# Yield of the second atom behind a Coulomb shadow cone: limits and scaling

## Statement

A uniform beam of ions of nuclear charge $Z_1e_0$ and energy $E$ runs parallel to the line joining the sites of two atoms of nuclear charge $Z_2e_0$, a distance $d$ apart. Here $e_0$ is the elementary charge. The premises are:

1. The first atom deflects the ion through the unscreened potential $\kappa/R$, where $\kappa=Z_1Z_2e_0^2/4\pi\varepsilon_0$ and $R$ is the distance between the nuclei. The deflection is treated in the small-angle impulse approximation, without energy loss.
2. The atoms are at rest during a passage, and their separation along the beam is $d$. Their relative transverse displacement is an isotropic two-dimensional Gaussian of zero mean and rms value $\rho$ per Cartesian component.
3. A hit on the second atom is a pointlike encounter, with probability proportional to the ion flux at its nucleus.

The normalised yield $Y$ is the hitting probability of the second atom divided by that of an atom in the undisturbed beam. Define the collision length $b$, the shadow radius $R_c$ and the shadowing parameter $x$ by

$$b=\frac{\kappa}{E},\qquad R_c=2\sqrt{bd},\qquad x=\frac{R_c^2}{2\rho^2}=\frac{2\kappa d}{E\rho^2}.\tag{1}$$

Then

$$Y=\frac x2\,e^{-x/2}K_1\!\left(\frac x2\right),\tag{2}$$

where $K_n$ is the modified Bessel function of the second kind. The yield falls monotonically from 1 to 0 as $x$ grows, and $e^{-x}<Y<e^{-x/2}$. With Euler's constant $\gamma$, its limiting forms are

$$Y=1-\frac x2+\frac{x^2}{8}\left(\ln\frac x4+\gamma+\frac12\right)+O(x^3\ln x),\qquad x\ll1,\tag{3}$$

$$Y=\frac{\sqrt{\pi x}}{2}\,e^{-x}\left[1+\frac{3}{4x}-\frac{15}{32x^2}+O(x^{-3})\right],\qquad x\gg1.\tag{4}$$

The table lists the regimes, with $E_0=2\kappa d/\rho^2$. Its third row refers to nearest neighbours in an fcc Debye lattice of Debye temperature $\Theta$. Its last row refers to the limit $x\to0$ at fixed $\lambda$, for a potential screened over a length $a$.

| Parameter | Small values | Large values | Crossover |
|---|---|---|---|
| $x$ | $1-Y\simeq x/2$ | $Y\simeq\tfrac12\sqrt{\pi x}\,e^{-x}$ | $x_{1/2}=$ 1.01 |
| Energy $E$ | $\ln Y\simeq-E_0/E$ | $1-Y\simeq E_0/2E$ | $E_{1/2}=E_0/x_{1/2}$ |
| Temperature $T$ | $\rho^2-\rho^2(0)\propto T^4$ | $\rho^2\propto T$ | $T_*/\Theta=$ 0.350 |
| $\lambda=\rho^2/2a^2$ | yield deficit $x/2$ | yield deficit $x/2\lambda$ | $\lambda_{1/2}=$ 0.610 |

## Dimensional analysis

The ion mass $m$ and the quantities $\kappa$, $E$, $d$ and $\rho$ contain three independent dimensions: mass, energy and length. They form two independent dimensionless groups, $b/d$ and $\rho/d$, and $m$ appears in neither.

The impulse approximation reduces the two groups to one. An ion of speed $v$ and impact parameter $s$ receives the transverse momentum

$$\Delta p=\frac{\kappa}{v}\int_{-\infty}^{\infty}\frac{s\,dz}{(s^2+z^2)^{3/2}}=\frac{2\kappa}{vs},$$

so it is deflected by $\theta=\Delta p/mv=b/s$. It reaches the plane of the second atom at the distance

$$r(s)=s+\frac{bd}{s}=s+\frac{R_c^2}{4s}\tag{5}$$

from the beam axis through the first nucleus. This map contains $b$ and $d$ through their product, so $Y$ is a function of the single ratio $R_c/\rho$.

The minimum of (5) is $r=R_c$, reached at $s=R_c/2$ with the deflection $\theta_c=\sqrt{b/d}$. No ion enters the disc $r<R_c$, which is the cross-section of the shadow cone.

## Proof of the closed form and the bounds

For unit incident flux, the ions of the ring $2\pi s\,ds$ land at $r(s)$. The probability density of the second nucleus there is $\exp(-r^2/2\rho^2)/2\pi\rho^2$. With $u=s^2/2\rho^2$, equation (5) gives $r^2/2\rho^2=u+x/2+x^2/16u$, and hence

$$Y=\int_0^\infty\frac{s\,ds}{\rho^2}\,e^{-r(s)^2/2\rho^2}=e^{-x/2}\int_0^\infty\exp\left(-u-\frac{x^2}{16u}\right)du.\tag{6}$$

The standard integral

$$\xi K_1(\xi)=\int_0^\infty\exp\left(-t-\frac{\xi^2}{4t}\right)dt,\qquad \xi>0,\tag{7}$$

taken at $\xi=x/2$, turns (6) into (2). It also shows that $0<\xi K_1(\xi)<1$, which is the upper bound on $Y$.

From $d(\xi K_1)/d\xi=-\xi K_0$ follows the logarithmic sensitivity

$$S=-\frac{d\ln Y}{d\ln x}=\frac x2\left[1+\frac{K_0(x/2)}{K_1(x/2)}\right].\tag{8}$$

It is positive, so the yield falls monotonically.

The lower bound follows from the flux. Each radius $r>R_c$ is reached from two impact parameters, $s_\pm=r(1\pm w)/2$, where $w=\sqrt{1-R_c^2/r^2}$. Conservation of ions gives the relative flux

$$f(r)=\sum_\pm\frac{s_\pm}{r}\left|\frac{ds_\pm}{dr}\right|=\frac{1+w^2}{2w}>1.\tag{9}$$

The second nucleus lies outside the shadow with probability $e^{-x}$ and meets a flux above 1 there. Therefore $Y>e^{-x}$.

## Narrow and wide shadows

**Narrow shadow, $x\ll1$.** The Bessel series begins as

$$\xi K_1(\xi)=1+\frac{\xi^2}{2}\left(\ln\frac\xi2+\gamma-\frac12\right)+O(\xi^4\ln\xi).$$

Multiplication by $e^{-\xi}=1-\xi+\xi^2/2-\dots$ at $\xi=x/2$ gives (3).

The linear term measures the ions missing from the neighbourhood of the axis. A disc of radius $r\gg R_c$ receives

$$\pi(s_+^2-s_-^2)=\pi r\sqrt{r^2-R_c^2}\simeq\pi r^2-\tfrac12\pi R_c^2$$

ions per unit incident flux. The excess flux outside the cone thus restores half of the shadowed area $\pi R_c^2$. The other half, multiplied by the central density $1/2\pi\rho^2$, is the deficit $x/2$.

**Wide shadow, $x\gg1$.** Average (9) over the Gaussian, using $t=(r^2-R_c^2)/2\rho^2$, so that $w^2=t/(x+t)$:

$$Y=e^{-x}\int_0^\infty\frac{x+2t}{2\sqrt{t(x+t)}}\,e^{-t}\,dt.$$

The fraction expands as

$$\frac12\sqrt{\frac xt}\left(1+\frac{3t}{2x}-\frac{5t^2}{8x^2}+\dots\right).$$

Watson's lemma permits termwise integration. The integrals of $e^{-t}$ times $t^{-1/2}$, $t^{1/2}$ and $t^{3/2}$ are $\sqrt\pi$, $\sqrt\pi/2$ and $3\sqrt\pi/4$, and they give (4). The prefactor $\tfrac12\sqrt{\pi x}$ is the leading mean flux met by a nucleus outside the shadow. It comes from the inverse-square-root peak of (9) at the cone edge.

**Crossover.** The root of $Y=1/2$ in (2) is $x_{1/2}=$ 1.01, which corresponds to $R_c/\rho=$ 1.42. The written terms of (3) fall 1 percent below (2) at $x=$ 0.428, and those of (4) do so at $x=$ 3.43. The sensitivity tends to $x/2$ for $x\ll1$, by (3), and to $x-1/2$ for $x\gg1$, by (4).

The plot below shows the yield (2) against $x$ through the crossover, together with the written terms of (3) and (4) and the bounds $e^{-x}$ and $e^{-x/2}$. The closed form stays between the bounds, joining (3) at small $x$ and (4) at large $x$. At $x_{1/2}=$ 1.01 both limiting forms lie below it, and each fails badly on the far side of the crossover.

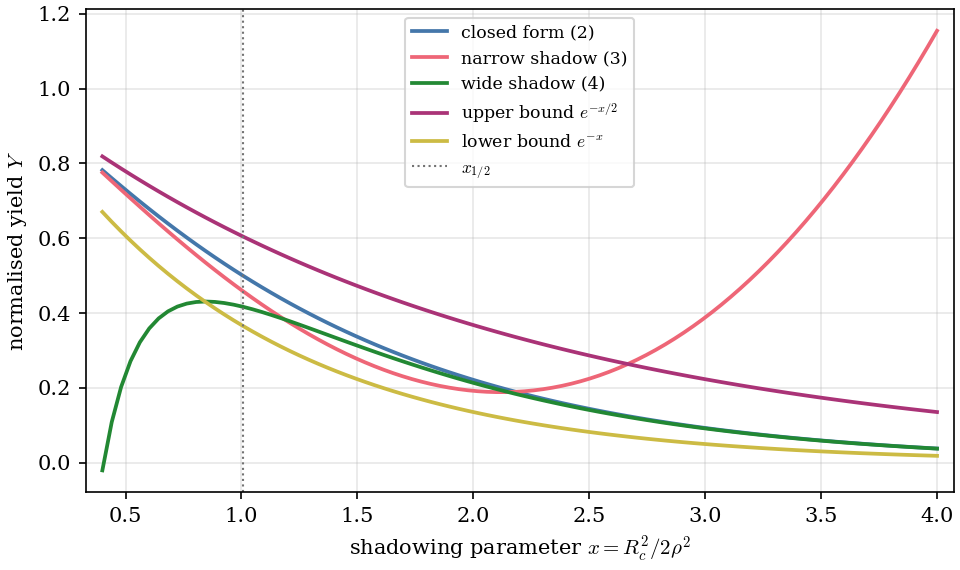

## Energy, charge and spacing

At fixed $\rho$ one has $x=E_0/E$, with $E_0\propto Z_1Z_2d$. Ions of equal $E/Z_1$ therefore give equal yields on the same pair of atoms. For $E\gg E_0$, equation (3) becomes

$$1-Y=\frac{E_0}{2E}\left[1-\frac{E_0}{4E}\left(\ln\frac{E_0}{4E}+\gamma+\frac12\right)+\dots\right].$$

For $E\ll E_0$, equation (4) becomes

$$\ln Y=-\frac{E_0}{E}+\frac12\ln\frac{\pi E_0}{4E}+\frac{3E}{4E_0}+\dots$$

Premise 1 requires $\theta_c\ll1$. Since $\theta_c^2=x\rho^2/2d^2$, this necessary condition reads $x\ll2d^2/\rho^2$.

## Temperature

Take a harmonic fcc lattice of atoms of mass $M$, with the pair as nearest neighbours along ⟨110⟩ that vibrate as bulk atoms. The number density is $n=\sqrt2/d^3$. In the Debye model used here, three branches share the dispersion $\omega=ck$ up to $k_D=(6\pi^2n)^{1/3}$. The speed is $c=\sqrt{\mu/nM}$, with an effective modulus $\mu$. Both $\mu$ and $d$ are held independent of temperature. Then $\Theta=\hbar ck_D/k_B$, and $q=k_Dd=(6\sqrt2\,\pi^2)^{1/3}=$ 4.38.

Thermal displacements in a harmonic lattice are Gaussian, and the equal branches make them isotropic, as premise 2 requires. In a lattice of $N$ atoms, each wave vector contributes $(\hbar/2NM\omega)\coth(\hbar\omega/2k_BT)$ to the variance of one displacement component. Taking the difference between the two sites multiplies this by $2(1-\cos\mathbf k\cdot\mathbf d)$, whose directional average is $2[1-\sin(kd)/kd]$. With $y=k/k_D$ and the weight $3y^2dy$,

$$\rho^2=\ell^2\int_0^1 y\,W(y)\coth\frac{y\Theta}{2T}\,dy,\qquad W(y)=1-\frac{\sin qy}{qy},\qquad \ell^2=\frac{3\hbar^2}{Mk_B\Theta}.\tag{10}$$

Because $W\ge0$, both $\rho$ and $Y$ rise with temperature. The limits involve the moments $W_j=\int_0^1y^jW\,dy$:

$$W_0=1-\frac{\mathrm{Si}(q)}{q},\qquad W_1=\frac12-\frac{1-\cos q}{q^2},\qquad W_2=\frac13-\frac{\sin q-q\cos q}{q^3},$$

where Si is the sine integral.

**High temperature.** The expansion $\coth\xi=1/\xi+\xi/3-\dots$ gives

$$\rho^2=\ell^2\left(2W_0\frac T\Theta+\frac{W_2}{6}\frac\Theta T+\dots\right),\tag{11}$$

and therefore

$$x=\frac{2\pi^2}{qW_0}\,\frac{\kappa\mu d^2}{Ek_BT}\left[1-\frac{W_2}{12W_0}\frac{\Theta^2}{T^2}+\dots\right].$$

The leading, classical term contains neither $\hbar$ nor $M$. In this range, energy and temperature enter the yield through the product $ET$.

**Low temperature.** Write $\coth(y\Theta/2T)=1+2/(e^{y\Theta/T}-1)$. The thermal part is confined to small $y$, where $W\simeq q^2y^2/6$. With $\int_0^\infty t^3dt/(e^t-1)=\pi^4/15$,

$$\rho^2=\ell^2\left[W_1+\frac{\pi^4q^2}{45}\frac{T^4}{\Theta^4}+\dots\right].\tag{12}$$

The parameter $x$ saturates at $x_0=2\kappa d/E\ell^2W_1$. Since $\ell^2=3\cdot2^{1/4}\hbar/q\sqrt{M\mu d}$, this limit scales as $Z_1Z_2\sqrt{M\mu d^3}/E$. Zero-point motion thus sets the floor $Y(x_0)$, which the yield approaches as $T^4$.

**Crossover.** The leading terms of (11) and (12) are equal at $T_*=\Theta W_1/2W_0$. For energies above $E_c=2\kappa d/(x_{1/2}\ell^2W_1)$ one has $x_0<x_{1/2}$, and the yield exceeds $1/2$ at every temperature.

## Screening

Replace the potential of premise 1 by $(\kappa/R)\,e^{-R/a}$, which adds the group $\lambda=\rho^2/2a^2$. Along a straight path $\int e^{-R/a}dz/R=2K_0(s/a)$. Differentiation with respect to $s$ gives the deflection $\theta=gb/s$, with

$$g=\frac sa K_1\!\left(\frac sa\right),\qquad \frac sa=2\sqrt{\lambda u}.$$

The steps leading to (6) now give the screened yield

$$Y_a=\int_0^\infty\exp\left(-u-\frac{xg}{2}-\frac{x^2g^2}{16u}\right)du.\tag{13}$$

By (7), $0<g<1$, so $Y<Y_a<1$. Equation (2) is thus a lower bound for every screening length.

Let $x\to0$ at fixed $\lambda$. The last term of the exponent contributes at most at order $x^2\ln x$, its order for $g=1$. Hence $1-Y_a\simeq xH/2$, with $H=\int_0^\infty e^{-u}g\,du$. Inserting (7) for $g$ and integrating over $u$ first gives

$$H(\lambda)=\int_0^\infty\frac{t\,e^{-t}}{t+\lambda}\,dt=1-\lambda e^{\lambda}\,\mathrm E_1(\lambda),\tag{14}$$

where $\mathrm E_1(\lambda)=\int_\lambda^\infty e^{-t}dt/t$.

For weak screening, $\mathrm E_1\simeq-\ln\lambda-\gamma$ gives $H=1+\lambda(\ln\lambda+\gamma)+\dots$. For strong screening, expansion of the integrand in $t/\lambda$ gives $H=1/\lambda-2/\lambda^2+\dots$. The deficit is then $R_c^2a^2/2\rho^4$, which scales as $1/ET^2$ in the classical range, in place of the unscreened $1/ET$. The crossover $H=1/2$ lies at $\lambda_{1/2}=$ 0.610.

## Numbers for He on Au ⟨110⟩

Take He ions ($Z_1=$ 2) of 2 MeV on a model gold contact layer ($Z_2=$ 79, $M=$ 197 amu) at 500 K, with an assumed spacing $d=$ 0.29 nm along ⟨110⟩. The results below belong to this model.

The compiled room-temperature elastic constants of Au, listed by Blaschke, are $C_{11}=$ 192.44 GPa, $C_{12}=$ 162.98 GPa and $C_{44}=$ 42 GPa. Their Voigt averages for shear and longitudinal waves are

$$G=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad L=\frac{3C_{11}+2C_{12}+4C_{44}}{5}.$$

Define the effective modulus by $3/\mu=2/G+1/L$, which preserves the mean of $1/c^2$ over two shear branches and one longitudinal branch. This gives $\mu=$ 43.5 GPa, $\Theta=$ 174 K and $T_*=$ 61.0 K. The setting lies above $T_*$, and the quantum term of (11) adds 0.54 percent to $\rho^2$.

Equations (1) and (10) give $b=$ 0.114 pm, $R_c=$ 11.5 pm and $\rho=$ 12.3 pm, with $\theta_c=$ 0.0198 rad. Hence $x=$ 0.439, on the narrow-shadow side of the crossover. The yield is $Y=$ **0.761**, with sensitivity $S=$ 0.304.

The table varies energy and temperature about this setting, with $\rho$ from (10).

| $E$ (MeV) | $T$ (K) | $\rho$ (pm) | $x$ | $Y$ from (2) | Limiting form |
|---|---|---|---|---|---|
| 0.2 | 500 | 12.3 | 4.39 | 0.0265 | 0.0264 from (4) |
| 0.5 | 500 | 12.3 | 1.76 | 0.272 | 0.259 from (4) |
| 2 | 500 | 12.3 | 0.439 | 0.761 | 0.753 from (3) |
| 5 | 500 | 12.3 | 0.176 | 0.905 | 0.904 from (3) |
| 2 | 300 | 9.54 | 0.725 | 0.620 | 0.596 from (3) |
| 2 | 100 | 5.81 | 1.95 | 0.230 | 0.222 from (4) |
| 2 | 20 | 4.30 | 3.57 | 0.0557 | 0.0552 from (4) |

At 500 K the yield reaches $1/2$ when the energy is lowered to $E_{1/2}=$ 0.873 MeV. At 2 MeV, the two terms of (11) place the same point at 213 K. Further cooling leads to $x_0=$ 3.62 and the floor $Y(x_0)=$ 0.0534. Above $E_c=$ 7.20 MeV no cooling brings the yield down to $1/2$.

With an assumed screening length $a=$ 10 pm, the setting has $\lambda=$ 0.751, above $\lambda_{1/2}$, and $H=$ 0.459. The first-order form $1-xH/2$ gives 0.899, and the integral (13) gives $Y_a=$ 0.877. This screening reduces the deficit of the second atom from the Coulomb value 0.239 to 0.123.